\paragraph{Problem.}
A model line stands for an aluminium microstrip over SiO$_2$; its data are chosen for the exercise. At $f=10$~GHz a thru--reflect--line (TRL) calibration, with this microstrip as its line standard, returns $\gamma=\alpha+j\beta$ with $\alpha=30~\mathrm{Np/m}$ and $\beta=400~\mathrm{rad/m}$. The line capacitance is $C=120~\mathrm{pF/m}$. The shunt conductance $G$ is unknown, with an assumed ceiling $G_m=0.02~\mathrm{S/m}$. A one-port device then reads $\Gamma=0.3+j\,0.1$, referred to the line impedance $Z_0$. Find $Z_0$, find the reflection coefficient $\Gamma_r$ referred to $Z_r=50~\Omega$, and state what the neglect of $G$ can do.

\paragraph{Conventions.}
Phasors vary as $e^{j\omega t}$, with $\omega=2\pi f$. The line is uniform and quasi-TEM, with series elements $R,L$ and shunt elements $G,C$ per length. The forward wave varies as $e^{-\gamma x}$ with $\alpha>0$. Port currents flow into the device.

\section*{Solution, as comments in the margin}

\paragraph{Beside ``$Z_0=\gamma/(G+j\omega C)$'': where is the square root?}
The line equations are
\begin{equation}
\frac{dV}{dx}=-(R+j\omega L)I,\qquad
\frac{dI}{dx}=-(G+j\omega C)V .
\label{eq:line}
\end{equation}
For the forward wave $d/dx$ becomes $-\gamma$. The second equation then reads $\gamma I=(G+j\omega C)V$, so
\begin{equation}
Z_0=\frac{V}{I}=\frac{\gamma}{G+j\omega C}.
\label{eq:z0}
\end{equation}
No root is left to choose: the sign of $\gamma$, fixed by $\alpha>0$, fixes that of $Z_0$.

\paragraph{Beside ``$C$ must be known'': why is $\gamma$ not enough?}
Combining both equations gives $\gamma^2=(R+j\omega L)(G+j\omega C)$. Multiply the series factor by $k>0$ and divide the shunt factor by $k$. Then $\gamma$ stays the same, while $Z_0$ becomes $kZ_0$. A measured $\gamma$ therefore leaves the impedance scale open, and the shunt admittance closes it.

\paragraph{Beside ``for $G\ll\omega C$'': the working formula.}
Dropping $G$ in \eqref{eq:z0} gives
\begin{equation}
Z_0\simeq Z_a=\frac{\gamma}{j\omega C}
=\frac{\beta}{\omega C}-j\,\frac{\alpha}{\omega C}.
\label{eq:za}
\end{equation}
Here $\omega C=7.54~\mathrm{S/m}$. Dividing $\mathrm{m^{-1}}$ by $\mathrm{S/m}$ leaves ohms:
\begin{equation}
Z_a=\left(53.1-j\,3.98\right)\Omega .
\end{equation}
If $C$ does not depend on frequency, this one value serves at every frequency where $\gamma$ is measured and $G\ll\omega C$ holds.

\paragraph{Beside ``renormalise'': what happens to the waves?}
On the line, $V=V^++V^-$ and $Z_0I=V^+-V^-$. The calibrated reading is $\Gamma=V^-/V^+$. Waves referred to $Z_r$ are defined by $V_r^\pm=(V\pm Z_rI)/2$, without complex conjugation. Substitution gives
\begin{equation}
V_r^+=\frac{Z_0+Z_r}{2Z_0}\,(V^++\rho V^-),\quad
V_r^-=\frac{Z_0+Z_r}{2Z_0}\,(V^-+\rho V^+),\quad
\rho=\frac{Z_0-Z_r}{Z_0+Z_r}.
\end{equation}
The common factor cancels in the ratio:
\begin{equation}
\Gamma_r=\frac{\Gamma+\rho}{1+\rho\,\Gamma}.
\label{eq:renorm}
\end{equation}
For a two-port with the same $Z_0$ at both ports, and the same $Z_r$, the step carries over to vectors of waves:
\begin{equation}
\mathbf S_r=(\mathbf S+\rho\mathbf 1)(\mathbf 1+\rho\mathbf S)^{-1},
\end{equation}
provided that the inverse exists.

With $Z_0\simeq Z_a$, $\mathrm{Re}\,\rho=0.0311$ and $\mathrm{Im}\,\rho=-0.0374$. Equation \eqref{eq:renorm} then yields
\begin{equation}
\mathrm{Re}\,\Gamma_r=0.326,\qquad
\mathrm{Im}\,\Gamma_r=0.0644 .
\end{equation}
The load impedance $Z_L=Z_a(1+\Gamma)/(1-\Gamma)$ gives the same result through $\Gamma_r=(Z_L-Z_r)/(Z_L+Z_r)$.

\paragraph{Beside ``$G$ may be dropped'': from which part of $Z_0$?}
Let $t=G/(\omega C)$. Dividing \eqref{eq:za} by \eqref{eq:z0} gives $Z_a/Z_0=1-jt$, so the relative error of the complex impedance has magnitude $t$. At the ceiling $G_m$ this is $0.265\%$. The separate parts of \eqref{eq:z0} are
\begin{equation}
\mathrm{Re}\,Z_0=\frac{\beta}{\omega C}\,\frac{1+t\alpha/\beta}{1+t^2},\qquad
\mathrm{Im}\,Z_0=-\frac{\alpha}{\omega C}\,\frac{1-t\beta/\alpha}{1+t^2}.
\end{equation}
The reactance thus carries the correction $t\beta/\alpha$, and it vanishes at $t=\alpha/\beta$. To keep its relative error small, one needs $t\ll\alpha/\beta$ as well as $t\ll1$. Here $\alpha/\beta=0.0750$. At $G=G_m$ the reactance is $-3.84~\Omega$, smaller in magnitude than that of $Z_a$ by $3.54\%$.

The resistance and reactance of the full $Z_0$ are compared with those of $Z_a$, as ratios plotted against $G$, with $f=10$~GHz, $\alpha=30~\mathrm{Np/m}$, $\beta=400~\mathrm{rad/m}$ and $C=120~\mathrm{pF/m}$ held fixed. The resistance ratio stays close to one over the whole range, while the reactance ratio falls and changes sign at $G=0.565~\mathrm{S/m}$, well above the ceiling $G_m$.

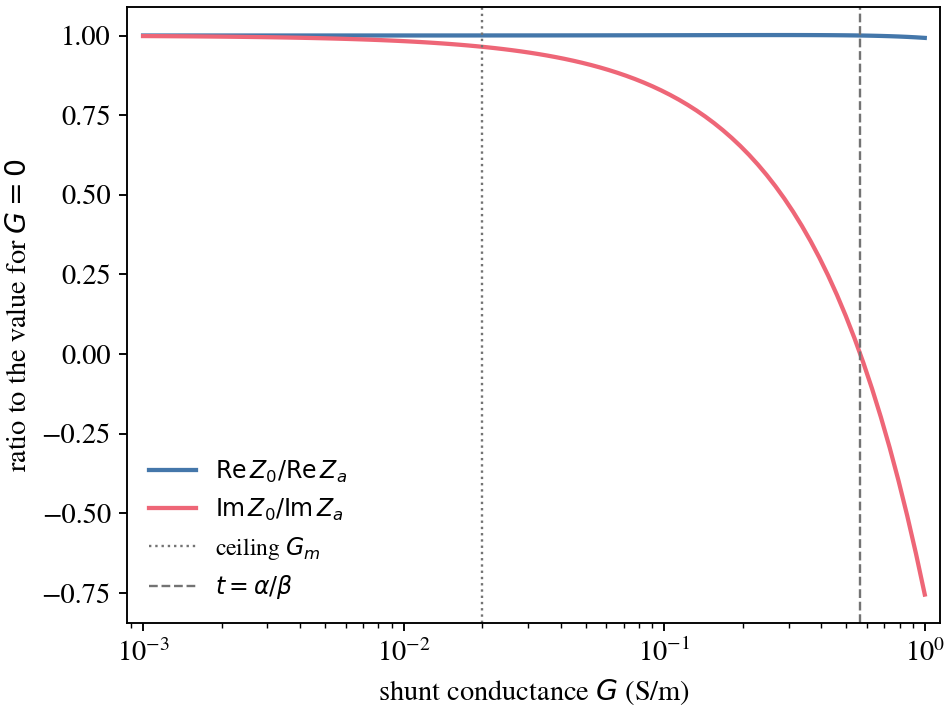

\paragraph{Beside the answer: what reaches the device data?}
Let $\Delta$ be the change of $\Gamma_r$ when the full $Z_0$ replaces $Z_a$ in \eqref{eq:renorm}. Subtracting the two values and using $|Z_0-Z_a|=t|Z_0|$ gives
\begin{equation}
|\Delta|=\frac{2tZ_r\,|Z_0|\,|1-\Gamma^2|}
{|Z_0(1+\Gamma)+Z_r(1-\Gamma)|\,|Z_a(1+\Gamma)+Z_r(1-\Gamma)|}.
\end{equation}
At $G=G_m$ this is $0.00119$. For this model line the result is $Z_0\simeq(53.1-j\,3.98)~\Omega$ and $|\Gamma_r|=0.333$, against $|\Gamma|=0.316$ before renormalisation.